You want the energy difference between a five-layer and a four-layer Al(111) film at sharp occupations, $E_0^{(5)}-E_0^{(4)}$, correct to 1 meV. Both films get the same Fermi-Dirac width $k_BT$, as large as this tolerance allows, to ease k-point sampling. Each $E_0$ is estimated as $(E+F)/2$, with $E$ the internal and $F$ the free energy. The curves come from a model of free electrons between hard walls, with k sums replaced by integrals.

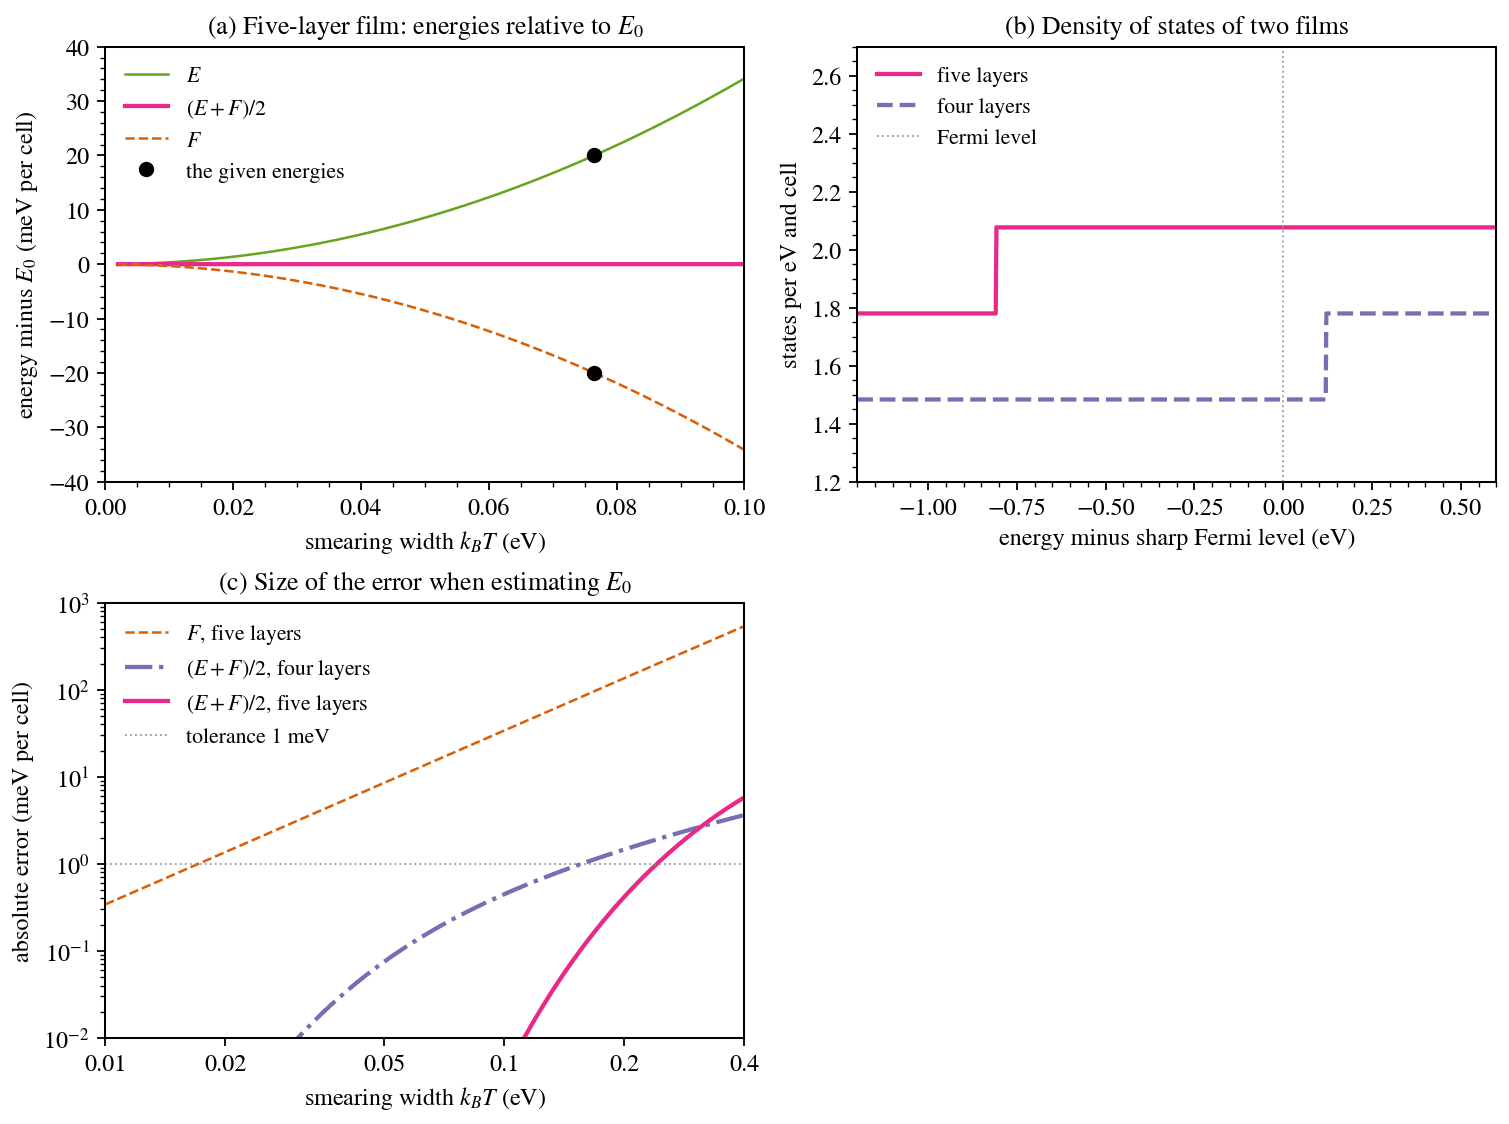

**Which width do you choose?**

A. 0.31 eV  
B. 0.24 eV  
C. 0.12 eV  
D. 0.017 eV

**Answer: C.** In panel (c), the four-layer average is still below the tolerance line at this width, and the five-layer error is tens of times smaller. Even if the two add, the difference stays within 1 meV.

**Why not the others?**

- **A** is where the two averages have errors of equal size, but panel (c) shows absolute values. The signs follow from panel (b). The four-layer film's nearest step lies above the Fermi level and adds states there, which pushes the average up. The five-layer film's nearest step lies below, where states go missing, and pushes it down. Neither error curve plunges towards zero at larger widths, as a sign change would require, so the signs stay opposite. In the difference the errors add, to twice the height of the crossing: more than 5 meV.
- **B** is where the five-layer average alone uses up the whole tolerance. The four-layer film adds almost 2 meV more, in the same direction once the energies are subtracted.
- **D** is accurate, but it is the limit for using $F$ alone in the five-layer film. Averaging cancels the quadratic shift, the mirror-image curves of panel (a), so a width about seven times larger is allowed.

For real films the subband edges lie elsewhere, so the limit on the width must be found anew.